\section*{Worked problem: induced coherence at high and low gain}

\subsection*{Problem}

Two BBO crystals are pumped by mutually coherent pulses, and each emits a signal and an idler beam. The idler of crystal 1 passes a filter, with complex amplitude transmission $t$ between the crystals, and is matched to the idler mode of crystal 2. The two signals, of equal frequency and pulse shape, are superposed on a balanced beam splitter. The idler is not detected.

Model each crystal as a lossless, phase-matched parametric amplifier with a classical, undepleted pump and with one signal mode and one idler mode per pulse. Assume a crystal length $\ell=2\,\mathrm{mm}$ and an idler vacuum wavelength $\lambda_i=1550\,\mathrm{nm}$; the numerical results belong to this model. All input modes of the apparatus, including the open port of the filter, are in the vacuum state. Let $n_j$ be the mean number of signal photons per pulse that crystal $j$ would emit on its own. Take $n_1=100$, $n_2=n_1$ and $|t|=0.2$.

\begin{enumerate}
\item[(a)] Derive and evaluate the first-order coherence $g^{(1)}$ of the two signals. What fraction of signal 2 is emission induced by idler 1?
\item[(b)] Find the fringe visibility. Which $|t|$ maximises it at the given gains, and which $n_2$ maximises it at the given $|t|$?
\item[(c)] Starting from a bright fringe, the idler path between the crystals is lengthened by $\delta L=200\,\mathrm{nm}$ in vacuum, with the mode matching unchanged. Find the new output photon number.
\item[(d)] Evaluate the visibility for $n_1=n_2=0.01$, and relate its low-gain limit to the information available about the source of a photon.
\end{enumerate}

\subsection*{Solution}

\paragraph{Mode transformations.}
We work in the Heisenberg picture with fields varying as $e^{-i\omega t}$, so that a vacuum path $L$ multiplies an annihilation operator by $e^{2\pi iL/\lambda}$. Propagation phases inside the crystals are counted with the external paths. The signal and idler operators $a$ and $b$ of the model amplifier obey
\begin{equation}
\frac{da}{dz}=\kappa e^{i\theta}b^\dagger,\qquad
\frac{db^\dagger}{dz}=\kappa e^{-i\theta}a,
\end{equation}
where $\kappa$ is the gain coefficient and $\theta$ the pump phase. A second differentiation gives $d^2a/dz^2=\kappa^2a$, and likewise for $b$. After a length $\ell$, therefore,
\begin{equation}
\begin{gathered}
a_{\mathrm{out}}=ua+vb^\dagger,\qquad b_{\mathrm{out}}=ub+va^\dagger,\\
u=\cosh\kappa\ell,\qquad v=e^{i\theta}\sinh\kappa\ell .
\end{gathered}
\end{equation}
Vacuum inputs yield $n=|v|^2$ signal photons, so $u_j=\sqrt{1+n_j}$ and $v_j=e^{i\theta_j}\sqrt{n_j}$. The given gain corresponds to
\begin{equation}
\kappa=\frac{\operatorname{arsinh}\sqrt{n_1}}{\ell}
=\frac{3.00}{2\,\mathrm{mm}}=1.50\,\mathrm{mm}^{-1}.
\end{equation}

Let $a_1$ and $a_2$ be the signal inputs of the crystals, $b$ the idler input of crystal 1, and $d$ the open port of the filter. Crystal 1 produces
\begin{equation}
s_1=u_1a_1+v_1b^\dagger,\qquad b_1=u_1b+v_1a_1^\dagger .
\end{equation}
With $t=|t|e^{i\phi_i}$, which includes the idler propagation phase, and $\rho=\sqrt{1-|t|^2}$, the filter acts as the unitary transformation
\begin{equation}
b'=tb_1+\rho d,\qquad d'=-\rho b_1+t^*d .
\label{eq:ic-filter}
\end{equation}
The transmitted mode $b'$ enters crystal 2, whose signal output is
\begin{equation}
s_2=u_2a_2+v_2b'^\dagger
=u_2a_2+v_2\left(t^*u_1b^\dagger+t^*v_1^*a_1+\rho d^\dagger\right).
\end{equation}

\paragraph{(a) Coherence.}
The input annihilation operators give zero on the vacuum, which leaves
\begin{equation}
s_1|0\rangle=v_1|1_b\rangle,\qquad
s_2|0\rangle=v_2\left(t^*u_1|1_b\rangle+\rho|1_d\rangle\right).
\end{equation}
The photon numbers $N_j=\langle s_j^\dagger s_j\rangle$ and the correlation $\Gamma=\langle s_1^\dagger s_2\rangle$ are the scalar products of these two vectors:
\begin{align}
N_1&=n_1,\\
N_2&=n_2\left[|t|^2(1+n_1)+\rho^2\right]=n_2\left(1+|t|^2n_1\right),\label{eq:ic-N2}\\
\Gamma&=u_1v_1^*v_2t^*=|t|\sqrt{n_1n_2(1+n_1)}\;e^{i(\theta_2-\theta_1-\phi_i)} .
\end{align}
For $n_1,n_2>0$ the normalised correlation $g^{(1)}=\Gamma/\sqrt{N_1N_2}$ thus has the modulus
\begin{equation}
\boxed{\,|g^{(1)}|=|t|\sqrt{\frac{1+n_1}{1+|t|^2n_1}}\,}
\label{eq:ic-g}
\end{equation}
independently of the gain of crystal 2. The data give $N_2=500$ and $|\Gamma|=201$ photons per pulse, and
\begin{equation}
|g^{(1)}|=0.2\sqrt{\frac{101}{5}}=0.899,
\end{equation}
which is 4.49 times $|t|$.

In Eq.~\eqref{eq:ic-N2} the term $n_2$ remains when the idler is blocked and is the spontaneous emission. The other term is proportional to the $|t|^2n_1=4$ idler photons per pulse that enter crystal 2, and is the induced emission. Its share of signal 2 is
\begin{equation}
f=\frac{|t|^2n_1}{1+|t|^2n_1}=0.800.
\end{equation}
In terms of this share, Eq.~\eqref{eq:ic-g} reads
\begin{equation}
|g^{(1)}|^2=f+(1-f)\,|t|^2 .
\label{eq:ic-split}
\end{equation}
For $0<|t|<1$, raising $n_1$ takes $f$ from zero towards one, and with it $|g^{(1)}|$ from $|t|$ towards one.

\paragraph{(b) Visibility.}
Let $\phi_1$ and $\phi_2$ be the phases acquired by the signals on their way to the beam splitter. Its outputs $c_\pm=(e^{i\phi_1}s_1\pm e^{i\phi_2}s_2)/\sqrt2$ contain the mean photon numbers
\begin{equation}
\begin{gathered}
N_\pm=\tfrac12(N_1+N_2)\pm|\Gamma|\cos\Phi,\\
\Phi=\theta_2-\theta_1+\phi_2-\phi_1-\phi_i .
\end{gathered}
\label{eq:ic-fringe}
\end{equation}
The visibility $V=(N_{\max}-N_{\min})/(N_{\max}+N_{\min})$ of either output is
\begin{equation}
V=\frac{2|\Gamma|}{N_1+N_2}=\frac{2\sqrt{N_1N_2}}{N_1+N_2}\,|g^{(1)}| .
\label{eq:ic-V}
\end{equation}
For equal gains, $n_1=n_2=n$, this becomes
\begin{equation}
V=\frac{2|t|\sqrt{1+n}}{2+|t|^2n},
\label{eq:ic-Vequal}
\end{equation}
and the data give $V=0.670$. The visibility falls below $|g^{(1)}|$ because induced emission makes signal 2 the brighter beam.

The derivative of Eq.~\eqref{eq:ic-Vequal} with respect to $|t|$ has the sign of $2-|t|^2n$. For $n\ge2$ the maximum therefore lies at
\begin{equation}
|t|=\sqrt{\frac2n}=0.141,\qquad V_{\max}=\sqrt{\frac{1+n}{2n}}=0.711.
\end{equation}
Removing the filter, so that $|t|=1$, makes the signals fully coherent, but it raises $N_2/N_1$ to 101 and lowers the visibility to 0.197.

At fixed $|t|$ and $n_1$, a change of $n_2$ leaves $|g^{(1)}|$ unchanged. The prefactor in Eq.~\eqref{eq:ic-V} is the ratio of the geometric to the arithmetic mean of $N_1$ and $N_2$, and takes its largest value, one, at $N_1=N_2$. This requires
\begin{equation}
n_2=\frac{n_1}{1+|t|^2n_1}=20,
\end{equation}
or a gain coefficient of $1.10\,\mathrm{mm}^{-1}$ in crystal 2. Then $V=|g^{(1)}|=0.899$.

\paragraph{(c) Fringe phase.}
The added path increases $\phi_i$ by $2\pi\,\delta L/\lambda_i$ and leaves $N_1$, $N_2$ and $|\Gamma|$ unchanged. By Eq.~\eqref{eq:ic-fringe} the fringe phase moves by
\begin{equation}
\delta\Phi=-\frac{2\pi\,\delta L}{\lambda_i}
=-2\pi\,\frac{200\,\mathrm{nm}}{1550\,\mathrm{nm}}=-0.811\,\mathrm{rad}.
\end{equation}
With the original equal gains, $N_+$ drops from 501 photons per pulse at $\Phi=0$ to
\begin{equation}
N_+=300+201\cos(-0.811)=438
\end{equation}
photons per pulse. The signal fringes repeat when the idler path changes by one idler wavelength, although no idler light reaches the detectors.

\paragraph{(d) Low gain.}
For $n=0.01$, Eq.~\eqref{eq:ic-Vequal} gives $V=0.201$, while the induced share of signal 2 is $f=0.040\,\%$. As $n\to0$, the share $f$ vanishes, whereas Eqs.~\eqref{eq:ic-split} and \eqref{eq:ic-Vequal} give
\begin{equation}
V\to|t|,\qquad |g^{(1)}|\to|t| .
\end{equation}
This is induced coherence without induced emission.

The coherence $|g^{(1)}|$ and the visibility $V$ agree at low gain but separate at high gain, as the figure shows for equal gains $n$ and fixed $|t|=0.2$, together with the induced share $f$. Both start from $|t|$, where $f$ is negligible. As induced emission takes over, $|g^{(1)}|$ rises towards one, whereas $V$ passes through a maximum and then falls because signal 2 becomes much brighter than signal 1.

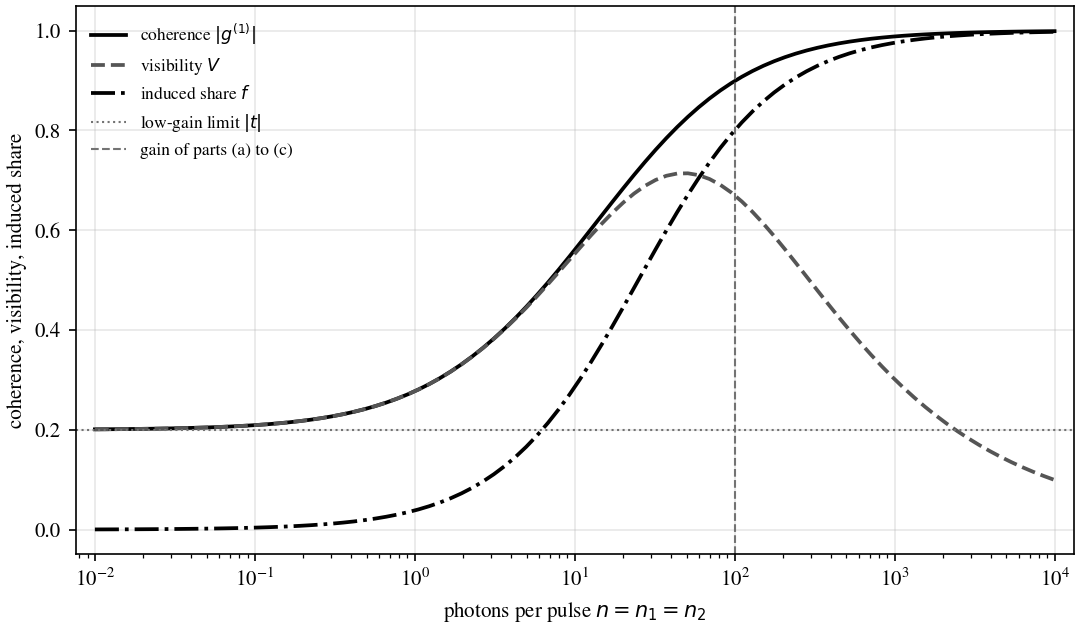

To interpret the limit, expand the output state in the Schr\"odinger picture to first order in $\sqrt n$. Crystal $j$ creates a pair with amplitude $v_j$, and an idler photon from crystal 1 is divided according to Eq.~\eqref{eq:ic-filter}:
\begin{equation}
\begin{gathered}
|\psi\rangle=|0\rangle+v_1|1_{s_1}\rangle|\chi_1\rangle+v_2|1_{s_2}\rangle|\chi_2\rangle+O(n),\\
|\chi_1\rangle=t|1_{b'}\rangle-\rho|1_{d'}\rangle,\qquad
|\chi_2\rangle=|1_{b'}\rangle .
\end{gathered}
\end{equation}
Here $b'$ labels the idler mode that runs through crystal 2. Induced emission requires a pair from each crystal and belongs to the $O(n)$ remainder. The one-pair terms give $N_1=N_2=n$ and $\Gamma=v_1^*v_2\langle\chi_1|\chi_2\rangle$, so that
\begin{equation}
V=|\langle\chi_1|\chi_2\rangle|=|t| .
\end{equation}
The visibility equals the which-source indistinguishability, defined as the modulus of the overlap of the idler states that accompany the two possible emissions.

By Helstrom's theorem for two equally probable states, the best measurement on the modes $b'$ and $d'$ identifies the source with probability $(1+D)/2$, where the distinguishability $D$ is half the trace norm of $|\chi_1\rangle\langle\chi_1|-|\chi_2\rangle\langle\chi_2|$. In the basis $|1_{b'}\rangle$, $|1_{d'}\rangle$ this operator has zero trace and determinant $-\rho^2$, so its eigenvalues are $\pm\rho$. Hence, in the limit of low and equal gains,
\begin{equation}
D=\sqrt{1-|t|^2},\qquad V^2+D^2=1 .
\end{equation}
For $|t|=0.2$ the distinguishability is $D=0.980$, and the source of a pair can be identified with probability 0.990.